# Island density in complete condensation

**Conventions.** $N_0$ is the number of adsorption sites per area, $F$ the flux in atoms per area and time, $D$ the adatom diffusion coefficient. Islands of more than $i$ atoms are stable; their number per total area is $N$. Clusters of $j\le i$ atoms have density $n_j$ per *bare* substrate area. $E_j$ is the energy needed to split a $j$-cluster into $j$ separate adatoms, so $E_1=0$. $Z$ is the covered fraction and $\theta=Ft/N_0$ the deposited amount in monolayers.

**Premises.**

- No atom re-evaporates, and clusters do not move.
- Islands are one layer high. Atoms landing on an island reach its edge and stay.
- Clusters up to size $i$ are in equilibrium with the adatoms.
- Capture numbers $\sigma$ (stable islands) and $\sigma_i$ (critical clusters) are constants.
- Atoms held in adatoms and small clusters are neglected in the coverage, so $Z=\theta$.

## Problem 1: critical clusters

Find $n_i$ in terms of $n_1$ for a dilute layer. A $j$-cluster has $C_j$ configurations per site, with $C_1=1$, and its vibrational factor equals that of $j$ adatoms.

**Solution.** The free energy per bare area of the dilute mixture is

$$\frac{f}{kT}=\sum_j n_j\left[\ln\frac{n_j}{N_0C_j}-1-\frac{E_j}{kT}\right].$$

Minimise at fixed $\sum_j j\,n_j$, with multiplier $\lambda$:

$$\ln\frac{n_j}{N_0C_j}-\frac{E_j}{kT}=j\lambda .$$

The case $j=1$ gives $e^{\lambda}=n_1/N_0$. Hence

$$\frac{n_i}{N_0}=C_i\left(\frac{n_1}{N_0}\right)^{i}e^{E_i/kT}.$$

## Problem 2: adatom density

Find $n_1$ when arrival on the bare substrate balances capture by stable islands. Neglect the adatoms used up by nucleation.

**Solution.** Per total area, $F(1-Z)$ atoms arrive on bare substrate per unit time, and islands capture $\sigma Dn_1N$. With $Z=\theta$,

$$n_1=\frac{F(1-\theta)}{\sigma DN}.$$

Define $\nu=N/N_0$ and $R=DN_0^2/F$. Both are dimensionless, and

$$\frac{n_1}{N_0}=\frac{1-\theta}{\sigma R\,\nu}.$$

## Problem 3: loss by coalescence

Treat the islands as equal discs of radius $r$ with randomly placed centres. Each contact merges two islands into one. Find the loss of $N$ as the discs grow.

**Solution.** The number of pairs per area with centres closer than $2r$ is $\tfrac12N^2\pi(2r)^2$. Growth by $dr$ at fixed $N$ adds $4\pi N^2r\,dr$ contacts. The coverage $Z=N\pi r^2$ grows by $dZ=2\pi Nr\,dr$. Therefore

$$dN_{\rm coal}=-2N\,dZ .$$

The model applies this law throughout deposition: merged islands are again treated as equal, randomly placed discs.

## Problem 4: equation for the island density

Combine nucleation and coalescence into one equation for $\nu(\theta)$.

**Solution.** A critical cluster becomes stable when it captures an adatom. This happens at the rate $\sigma_iDn_1n_i$ per bare area, so

$$\frac{dN}{dt}=(1-\theta)\,\sigma_iDn_1n_i-2N\frac{d\theta}{dt}.$$

For $i=1$, $\sigma_1$ is defined so that $\sigma_1Dn_1^2$ counts dimers formed. Since $d\theta=F\,dt/N_0$, Problems 1 and 2 give

$$\frac{d\nu}{d\theta}=A\,\frac{(1-\theta)^{i+2}}{\nu^{\,i+1}}-2\nu,\qquad
A=\frac{\sigma_iC_i}{\sigma^{\,i+1}}\,R^{-i}\,e^{E_i/kT}.$$

One factor $1-\theta$ comes from the bare area and $i+1$ factors come from $n_1^{\,i+1}$.

## Problem 5: saturation

Let $\nu(0)=0$, with the balance of Problem 2 extended back to $\theta=0$. Show that $N$ has one maximum, at a coverage $\theta_s$ that depends on $i$ alone. Find its height.

**Solution.** Put $m=i+2$ and $\nu^m=A\,w(\theta)$. Multiplying the equation for $\nu$ by $m\nu^{m-1}$ makes it linear:

$$w'=m\left[(1-\theta)^m-2w\right],\qquad w(0)=0,$$

$$w(\theta)=m\int_0^\theta e^{-2m(\theta-s)}(1-s)^m\,ds .$$

$A$ has dropped out, so $w$ depends on $i$ and $\theta$ alone.

At the ends, $w'(0)=m>0$ and $w'(1)=-2m\,w(1)<0$, so a stationary point exists between them. At any such point $w''=-m^2(1-\theta)^{m-1}<0$. Each stationary point is thus a maximum, and two maxima would need a minimum between them. There is one maximum, $\theta_s$.

Setting $w'=0$ gives $w(\theta_s)=\tfrac12(1-\theta_s)^m$, hence

$$\frac{N_s}{N_0}=(1-\theta_s)\left(\frac A2\right)^{1/(i+2)} .$$

For $i=1$ the integral is elementary:

$$w=P(1-\theta)-P(1)\,e^{-6\theta},\qquad P(y)=\frac{y^3}{2}+\frac{y^2}{4}+\frac{y}{12}+\frac1{72}.$$

The condition $w(\theta_s)=\tfrac12(1-\theta_s)^3$ then has the root $\theta_s=$ 0.215.

The condition $w'=0$ is the crossing of two curves, plotted here for $i=1$: the scaled cube of the island density, $w=\nu^3/A$, and the value $\tfrac12(1-\theta)^3$ at which nucleation balances coalescence. Below the balance curve $w$ rises, and above it $w$ falls, so the single maximum lies where they meet, at $\theta_s=$ 0.215.

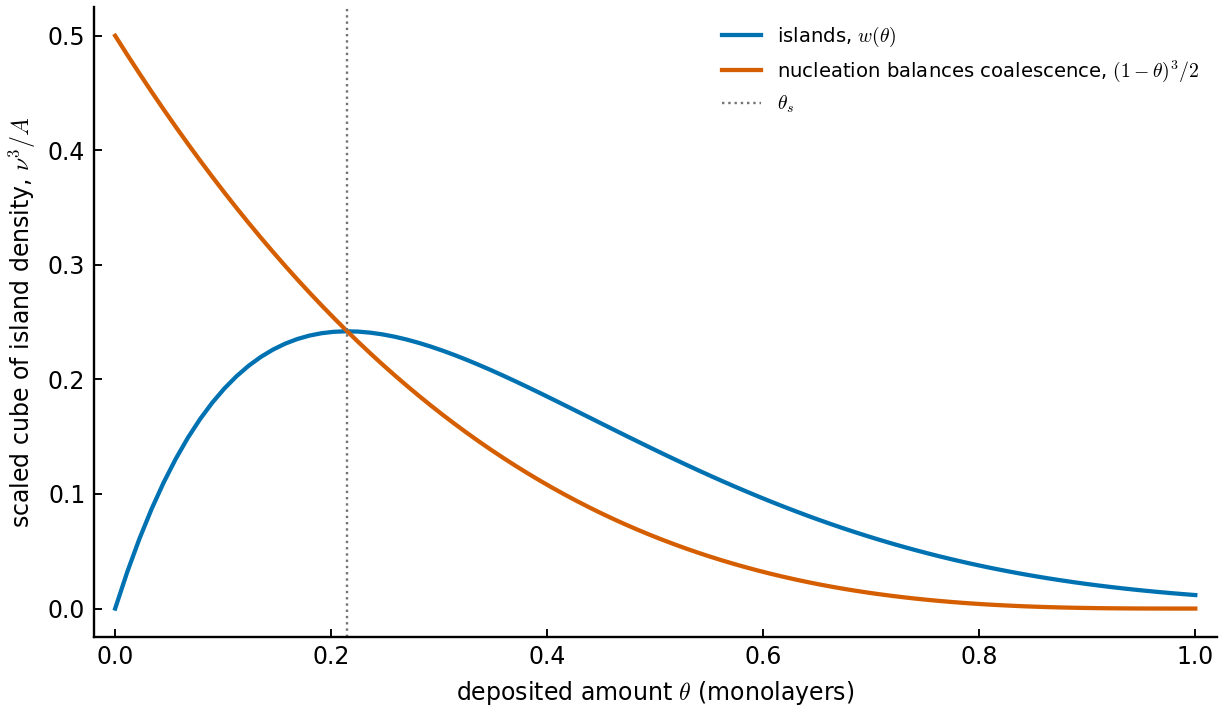

## Problem 6: the scaling law

Write out the dependence of $N_s$ on flux and temperature. Let $D\propto e^{-E_d/kT}$ with a constant prefactor.

**Solution.** Insert $A$ into the result of Problem 5:

$$\boxed{\frac{N_s}{N_0}=K_i\left(\frac{F}{DN_0^2}\right)^{i/(i+2)}\exp\!\left[\frac{E_i}{(i+2)kT}\right]}$$

$$K_i=(1-\theta_s)\left(\frac{\sigma_iC_i}{2\sigma^{\,i+1}}\right)^{1/(i+2)} .$$

The ratio in brackets is the flux per site, $F/N_0$, divided by $DN_0$, which is a rate. The two slopes are

$$\frac{\partial\ln N_s}{\partial\ln F}=\frac{i}{i+2},\qquad
\frac{\partial\ln N_s}{\partial(1/kT)}=\frac{iE_d+E_i}{i+2}.$$

## Problem 7: from hop rate to $DN_0$

The sites form a triangular lattice of spacing $d$. An adatom makes uncorrelated hops to its six neighbours at total rate $\Gamma$. Find $DN_0$.

**Solution.** Uncorrelated hops give $\langle r^2\rangle=\Gamma t\,d^2$. In two dimensions $\langle r^2\rangle=4Dt$, so $D=\Gamma d^2/4$. One site occupies the cell area $\sqrt3\,d^2/2$, so $N_0=2/(\sqrt3\,d^2)$. Then

$$DN_0=\frac{\Gamma}{2\sqrt3},\qquad R=\frac{\Gamma}{2\sqrt3\,(F/N_0)} .$$

The spacing $d$ cancels.

## Problem 8: a model of Ag on Ag(111) with $i=1$

Take one adsorption site per surface atom, which gives the triangular lattice of Problem 7. The hop rate is $\Gamma=\nu_0e^{-E_d/kT}$. The model parameters are assumed:

- barrier $E_d=$ 0.1 eV
- attempt frequency $\nu_0=$ 10¹² s$^{-1}$
- capture numbers $\sigma_1=$ 3 and $\sigma=$ 7

The flux per site is $F/N_0=$ 0.01 s$^{-1}$. Find the saturation density at 80, 100 and 120 K, and the effect of an eightfold flux. Check the two neglected adatom terms at 80 K.

**Solution.** With $i=1$, $C_1=1$ and $E_1=0$ the law becomes

$$\frac{N_s}{N_0}=(1-\theta_s)\left(\frac{\sigma_1}{2\sigma^2R}\right)^{1/3}.$$

For islands on a triangular array of spacing $L$, $N_s=2/(\sqrt3L^2)$, so $L/d=\sqrt{N_0/N_s}$.

| $T$ (K) | $R$ | $N_s/N_0$ | $L/d$ |
|---|---|---|---|
| 80 | 1.45 × 10⁷ | 0.00101 | 31.5 |
| 100 | 2.63 × 10⁸ | 3.83 × 10⁻⁴ | 51.1 |
| 120 | 1.82 × 10⁹ | 2.01 × 10⁻⁴ | 70.5 |

**Temperature.** The slope of $\ln N_s$ against $1/kT$ is $E_d/3=$ 33.3 meV. Three times the slope between the first and last rows returns the assumed barrier.

**Flux.** $N_s\propto F^{1/3}$ at fixed temperature, so an eightfold flux doubles the island density.

**Neglected terms.** Each dimer uses two adatoms. At saturation, the ratio of adatoms used by nucleation to adatoms captured by islands is

$$q=\frac{2(1-\theta_s)\sigma_1Dn_1^2}{\sigma Dn_1N_s}=\frac{2\sigma_1(1-\theta_s)^2}{\sigma^2R\,(N_s/N_0)^2}.$$

At 80 K this is $q=$ 0.00513. The adatoms hold a fraction $(1-\theta_s)n_1/(N_0\theta_s)=$ 2.81 × 10⁻⁵ of the deposited atoms. Both ratios are below 1/100, in accord with the premises at this point.

The densities belong to the model with its assumed parameters. The exponent $1/3$ follows from $i=1$ and the stated premises, whatever the values of the constant capture numbers.